# Classical charge droplet in a parabolic hole dot

## Setting, conventions, result

$N$ holes of charge $+e$ and in-plane mass $m$ lie in a plane of zero thickness, the model of a strained Ge well. Hole energies count upward from the bottom of the trap.

- Trap: $V(r)=\tfrac12 K r^2$, with $K=m\omega_0^2$.
- Repulsion at distance $d$: $G/d$, with $G=e^2/(4\pi\varepsilon_0\kappa)$ in SI units. In Gaussian units $G=e^2/\kappa$.
- One dielectric constant $\kappa$ fills all space. There are no gates and no image charges.
- The holes form a continuous density $n(\mathbf r)\ge 0$ with $\int n\,d^2r=N$. The energy is purely classical:

$$E[n]=\int V n\,d^2r+\frac G2\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^2r\,d^2r'.$$

The interaction energy of one hole with the density is $\Phi(\mathbf r)=G\int n(\mathbf r')\,d^2r'/|\mathbf r-\mathbf r'|$. The chemical potential is $\mu=dE/dN$. The addition energy is $A=d\mu/dN$.

**Result.** For $r\le R$,

$$n(r)=\frac{3N}{2\pi R^2}\sqrt{1-\frac{r^2}{R^2}},\qquad R^3=\frac{3\pi NG}{4K},$$

$$\mu=KR^2,\qquad A=\frac{\pi G}{2R}=\frac{e^2}{8\varepsilon_0\kappa R}.$$

$A$ equals $e^2/C$ for a conducting disc of radius $R$. At fixed $m$, $\omega_0$ and $\kappa$, $R\propto N^{1/3}$, so $A\propto N^{-1/3}$.

## Route 1: force balance with nested discs

**Idea.** Write the droplet as a stack of conducting-disc densities with different radii. Each disc exerts no in-plane force inside its own rim, so the balance at $r$ involves the smaller discs alone.

### Step 1. Potential of one disc

Take the density of unit total number

$$\sigma_a(r)=\frac{1}{2\pi a\sqrt{a^2-r^2}},\qquad r<a.$$

Its potential in the plane is $\varphi_a(r)=\int\sigma_a(r')\,d^2r'/|\mathbf r-\mathbf r'|$. Use polar coordinates $(s,\phi)$ centred on the field point. The area element $s\,ds\,d\phi$ cancels the $1/s$ of the Coulomb law. Along a ray,

$$a^2-r'^2=D^2-(s+r\cos\phi)^2,\qquad D^2=a^2-r^2\sin^2\phi.$$

*Field point inside, $r<a$.* The ray runs from $s=0$ to the rim:

$$\int_0^{s_{\rm rim}}\frac{ds}{\sqrt{D^2-(s+r\cos\phi)^2}}=\frac\pi2-\arcsin\frac{r\cos\phi}{D}.$$

The arcsine changes sign under $\phi\to\phi+\pi$ and drops out of the angular integral. What remains is $2\pi\cdot\pi/2$, divided by $2\pi a$.

*Field point outside, $r>a$.* Each ray that hits the disc crosses a full chord, which gives $\pi$. Such rays fill an angle $2\arcsin(a/r)$.

Hence

$$\varphi_a(r)=\begin{cases}\pi/(2a), & r<a,\\ \dfrac1a\arcsin\dfrac ar, & r>a.\end{cases}$$

The first line shows that $\sigma_a$ is the charge distribution of a conducting disc. With total charge $Ne$ its potential is $Ne\,\pi/(2a)/(4\pi\varepsilon_0\kappa)$, so its capacitance is $C=8\varepsilon_0\kappa a$.

### Step 2. Balance

Let discs with radii between $a$ and $a+da$ hold $w(a)\,da$ holes, and let $Q$ further holes sit on the disc of radius $R$:

$$n(r)=\int_r^R w(a)\,\sigma_a(r)\,da+Q\,\sigma_R(r).$$

For $r<R$,

$$\Phi(r)=G\left[\int_0^r\frac{w(a)}a\arcsin\frac ar\,da+\int_r^R\frac{\pi w(a)}{2a}\,da+\frac{\pi Q}{2R}\right].$$

Equilibrium inside the droplet means $V+\Phi=\mu$, a constant. Differentiate with respect to $r$. The two boundary terms at $a=r$ cancel, because $\arcsin 1=\pi/2$. With $\partial_r\arcsin(a/r)=-a/(r\sqrt{r^2-a^2})$ this leaves

$$Kr^2=G\int_0^r\frac{w(a)\,da}{\sqrt{r^2-a^2}}.$$

This is an Abel equation, whose solution is unique. Since $\int_0^r a^2\,da/\sqrt{r^2-a^2}=\pi r^2/4$,

$$w(a)=\frac{4K}{\pi G}\,a^2.$$

### Step 3. The edge fixes $Q=0$

The force balance inside says nothing about $Q$. The edge does.

- $Q<0$: the density tends to $-\infty$ at the rim, which $n\ge0$ forbids.
- $Q>0$: just outside the rim the disc term contributes the slope $-GQ/(r\sqrt{r^2-R^2})$ to $V+\Phi$. It diverges as $r\to R$, while the other terms stay finite. A hole at the rim would lower its energy by moving outward, and no wall holds it back.

So $Q=0$. Then for $r>R$

$$\frac{d(V+\Phi)}{dr}=\frac{4K}{\pi r}\int_R^r\frac{a^2\,da}{\sqrt{r^2-a^2}}>0,$$

and the rim is stable against outward displacement of a hole.

### Step 4. Radius, density, chemical potential

Count the holes:

$$N=\int_0^R w\,da=\frac{4KR^3}{3\pi G}\quad\Rightarrow\quad R^3=\frac{3\pi NG}{4K}.$$

Add up the discs:

$$n(r)=\frac{2K}{\pi^2G}\int_r^R\frac{a\,da}{\sqrt{a^2-r^2}}=\frac{2K}{\pi^2G}\sqrt{R^2-r^2}=\frac{3N}{2\pi R^2}\sqrt{1-\frac{r^2}{R^2}}.$$

Evaluate $V+\Phi$ at the centre, where $V=0$:

$$\mu=G\int_0^R\frac{\pi w(a)}{2a}\,da=K\int_0^R 2a\,da=KR^2.$$

### Step 5. Addition energy

The function $w(a)$ does not contain $N$. More holes therefore leave the existing discs as they are and add new ones at the rim:

$$\frac{\partial n}{\partial N}=\sigma_R(r).$$

The added charge is spread as on a conducting disc of radius $R$. It raises the potential everywhere inside by the same amount, $\pi G/(2R)$ per hole. Hence

$$A=\frac{d\mu}{dN}=\frac{\pi G}{2R}.$$

This explains why a droplet with a dome-shaped density has the addition energy of a metal disc: $A$ depends on the added density, not on the total one.

## Route 2: energy minimum in wavevector space

**Idea.** Expand the density in modes that make the Coulomb energy a sum of squares. Minimise over the mode amplitudes, then over $R$. Finally prove that no other density does better.

### Step 1. Modes

Put $\xi=\sqrt{1-r^2/R^2}$ and expand

$$n(r)=\frac1\xi\sum_{l\ge0}c_l\,P_{2l}(\xi).$$

Each mode is a surface density $\tfrac12c_lP_{2l}(\cos\theta)$ on a sphere of radius $R$, projected onto its equatorial plane: two patches of area $d^2r/\xi$ lie over each $d^2r$. The plane-wave expansion in spherical harmonics, taken for an in-plane wavevector $\mathbf k$, gives the transform

$$\tilde n(k)=2\pi R^2\sum_l c_l\,p_l\,j_{2l}(kR),\qquad p_l=(-1)^lP_{2l}(0)=\frac{(2l)!}{4^l(l!)^2}.$$

In particular $p_0=1$, $p_1=\tfrac12$, and $\tilde n(0)=N$ gives $c_0=N/(2\pi R^2)$.

### Step 2. Coulomb energy

The two-dimensional transform of $1/r$ is $2\pi/k$. For an axisymmetric density

$$E_C=\frac G2\int_0^\infty\tilde n(k)^2\,dk.$$

The spherical Bessel functions are themselves cosine transforms,

$$j_{2l}(x)=(-1)^l\int_0^1P_{2l}(t)\cos(xt)\,dt.$$

Parseval's theorem and the orthogonality of the Legendre polynomials then give

$$\int_0^\infty j_{2l}(x)\,j_{2l'}(x)\,dx=\frac{\pi}{2(4l+1)}\,\delta_{ll'}.$$

So the modes decouple:

$$E_C=\pi^3GR^3\sum_l\frac{p_l^2c_l^2}{4l+1}.$$

### Step 3. Trap energy

With $r^2=R^2(1-\xi^2)=\tfrac23R^2\,[P_0(\xi)-P_2(\xi)]$ and $r\,dr=-R^2\xi\,d\xi$,

$$E_V=\frac{2\pi}3KR^4\left(c_0-\frac{c_1}5\right).$$

The trap couples to $l=0$ and $l=1$ alone.

### Step 4. Minimum at fixed $R$

Modes with $l\ge2$ cost Coulomb energy and gain nothing, so $c_l=0$ there. The terms in $c_1$ are

$$\frac{\pi^3}{20}GR^3c_1^2-\frac{2\pi}{15}KR^4c_1,$$

with their minimum at $c_1=4KR/(3\pi^2G)$. Insert this and $c_0$:

$$E(N,R)=\frac{\pi GN^2}{4R}+\frac{NKR^2}3-\frac{4K^2R^5}{45\pi G}.$$

### Step 5. Minimum over $R$

The derivative is a perfect square:

$$\frac{\partial E}{\partial R}=-\frac{\pi G}{4R^2}\left(N-\frac{4KR^3}{3\pi G}\right)^2.$$

The energy falls as $R$ grows, until the bracket vanishes. The density must also stay non-negative. Near the rim $\xi n\to c_0-\tfrac12c_1$, and this is non-negative precisely when $N\ge4KR^3/(3\pi G)$. The largest admissible radius of this family is therefore the one where the bracket vanishes:

$$R^3=\frac{3\pi NG}{4K}.$$

There $c_1=2c_0$, so $\xi n=c_0[1+2P_2(\xi)]=3c_0\xi^2$, and

$$n=3c_0\,\xi=\frac{3N}{2\pi R^2}\sqrt{1-\frac{r^2}{R^2}}.$$

### Step 6. No other density does better

With $c_1=2c_0$ the transform becomes

$$\tilde n(k)=\frac{3N}2\int_0^1(1-t^2)\cos(kRt)\,dt.$$

Insert it in $\Phi(r)=G\int_0^\infty\tilde n(k)J_0(kr)\,dk$. Weber's integral $\int_0^\infty J_0(kr)\cos(ku)\,dk$ equals $1/\sqrt{r^2-u^2}$ for $u<r$ and zero for $u>r$. With $\rho=r/R$,

$$\Phi(r)=\frac{3NG}{2R}\int_0^{\min(1,\rho)}\frac{1-t^2}{\sqrt{\rho^2-t^2}}\,dt.$$

*Inside.* The integral is $\tfrac\pi2-\tfrac\pi4\rho^2$. With the radius found above, $V+\Phi=3\pi NG/(4R)=KR^2$, a constant. Call it $\mu$.

*Outside.* The integral stops at $t=1$. Running it on to $t=\rho$ would continue the inside formula, but would add a negative part. Hence

$$V+\Phi-\mu=\frac{3NG}{2R}\int_1^\rho\frac{t^2-1}{\sqrt{\rho^2-t^2}}\,dt>0.$$

Now let $n'\ge0$ be any density with the same $N$ and finite energy, axisymmetric or not. Put $\delta=n'-n$. Since $\int\delta\,d^2r=0$ and $V+\Phi=\mu$ wherever $n>0$,

$$E[n']-E[n]=\int(V+\Phi-\mu)\,n'\,d^2r+\frac G2\int\frac{d^2k}{(2\pi)^2}\,\frac{2\pi}k\,|\tilde\delta(\mathbf k)|^2.$$

Both terms are non-negative, and the second vanishes only for $\delta=0$. The droplet is the unique minimum.

### Step 7. Chemical potential and addition energy

At the minimum $\partial E/\partial R=0$, so $dE/dN$ is the derivative at fixed $R$:

$$\mu=\frac{\pi GN}{2R}+\frac{KR^2}3=\frac23KR^2+\frac13KR^2=KR^2.$$

Since $R^2\propto N^{2/3}$,

$$A=\frac{d\mu}{dN}=\frac{2KR^2}{3N}=\frac{\pi G}{2R}.$$

Integrating $\mu\propto N^{2/3}$ gives the total energy $E=\tfrac35N\mu$.

## What each route assumes

Both routes share the premises of the first section: a plane, one $\kappa$, a parabolic isotropic trap, a continuous density and no kinetic, exchange or correlation energy.

| | Route 1 | Route 2 |
|---|---|---|
| Principle | no net force on a hole in the droplet | least total energy |
| Shape of the droplet | axisymmetric, filling a disc | none in the final proof; the disc serves to find the candidate |
| Form of the density | a superposition of disc densities | a Legendre series in $\xi$ for the candidate |
| Edge | no wall, $n\ge0$ | no wall, $n\ge0$ |
| Mathematics used | elementary integrals, uniqueness for the Abel equation | plane-wave expansion, Parseval's theorem, Weber's integral |
| What it yields besides the result | the added charge sits as on a metal disc | the minimum is global and unique |

The routes meet in one quantity. The bracket in Step 5 of Route 2 is the number $Q$ of Route 1, the holes left over for the rim disc. Thus $\partial E/\partial R=-\pi GQ^2/(4R^2)$: surplus rim charge pushes the edge outward.

## A Ge hole dot with $N=$ 50

Inputs of the model:

- $\kappa=$ 16.2, the compiled static dielectric constant of bulk Ge at 300 K (Ioffe Institute), given here to all space;
- an assumed in-plane hole mass of 0.08 $m_e$;
- an assumed trap quantum $\hbar\omega_0$ of 2 meV.

The last row of the table has eight times as many holes in the same trap.

| $N$ | $R$ (nm) | $\mu$ (meV) | $A$ (meV) |
|---|---|---|---|
| 50 | 136 | 77.2 | 1.03 |
| 400 | 271 | 309 | 0.515 |

Eight times the holes double the radius and halve the addition energy, as $N^{-1/3}$ demands. For the first row the central density is 1.30 × 10¹¹ cm$^{-2}$ and the disc capacitance is 1.56 × 10⁻¹⁶ F.

**Derivative or difference.** With whole holes the addition energy reads $E(N+1)-2E(N)+E(N-1)$. For $E\propto N^{5/3}$ and $N=$ 50 it exceeds $d\mu/dN$ by the fraction 1.5 × 10⁻⁵.

**Kinetic energy.** Assume a parabolic band with twofold degeneracy, filled locally at zero temperature. Its kinetic energy per area is $\tfrac{\pi}{2}\,\hbar^2n^2/m$. Over the droplet density this integrates to

$$E_{\rm kin}=\frac{9\hbar^2N^2}{16mR^2},\qquad\frac{E_{\rm kin}}{E}=\frac{5}{4\pi}\,\frac{a^*}{R},\qquad a^*=\frac{\hbar^2}{mG}.$$

Here $a^*$ is 10.7 nm and the ratio is 0.0314. It too falls as $N^{-1/3}$.

## Exercises

**1.** What fraction of the holes lies within $R/2$ of the centre?

*Solution.* Integrating the density gives $1-(1-\rho^2)^{3/2}$ within $r=\rho R$. At $\rho=\tfrac12$ this is 0.350.

**2.** Which trap quantum doubles $A$ at the same $N$?

*Solution.* $A\propto1/R\propto\omega_0^{2/3}$, so $\omega_0$ must grow by $2^{3/2}$. In the model dot $\hbar\omega_0$ becomes 5.66 meV.

**3.** A hard wall at radius $b$, smaller than the free radius $R$, confines the droplet. Find $A$.

*Solution.* The wall permits $Q>0$. Route 1 gives $Q=N-4Kb^3/(3\pi G)$ and $\mu=Kb^2+\pi GQ/(2b)$. Hence $A=\pi G/(2b)$, independent of $N$: the $N^{-1/3}$ law comes from the growth of the free edge.

The hole number $N$ is varied in the plot of $A$ for a free edge and for a hard wall at $b=$ 150 nm, with $\kappa$, $m$ and $\hbar\omega_0=$ 2 meV held at the values of the model dot. The curves coincide until the droplet reaches the wall at $N\approx$ 68. Beyond that $A$ stays constant with the wall and keeps falling without it.

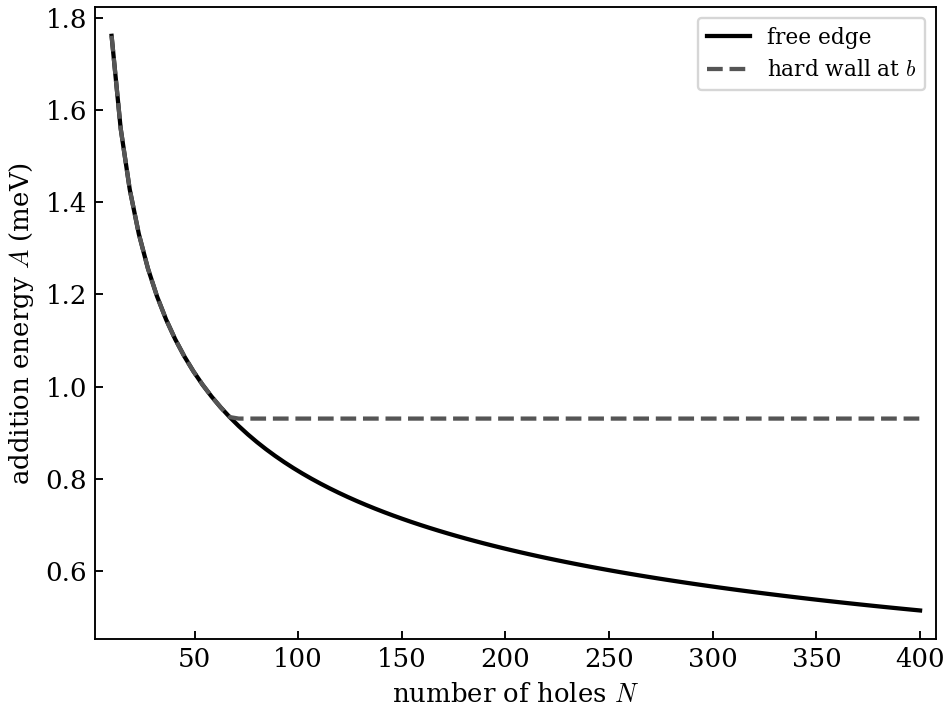

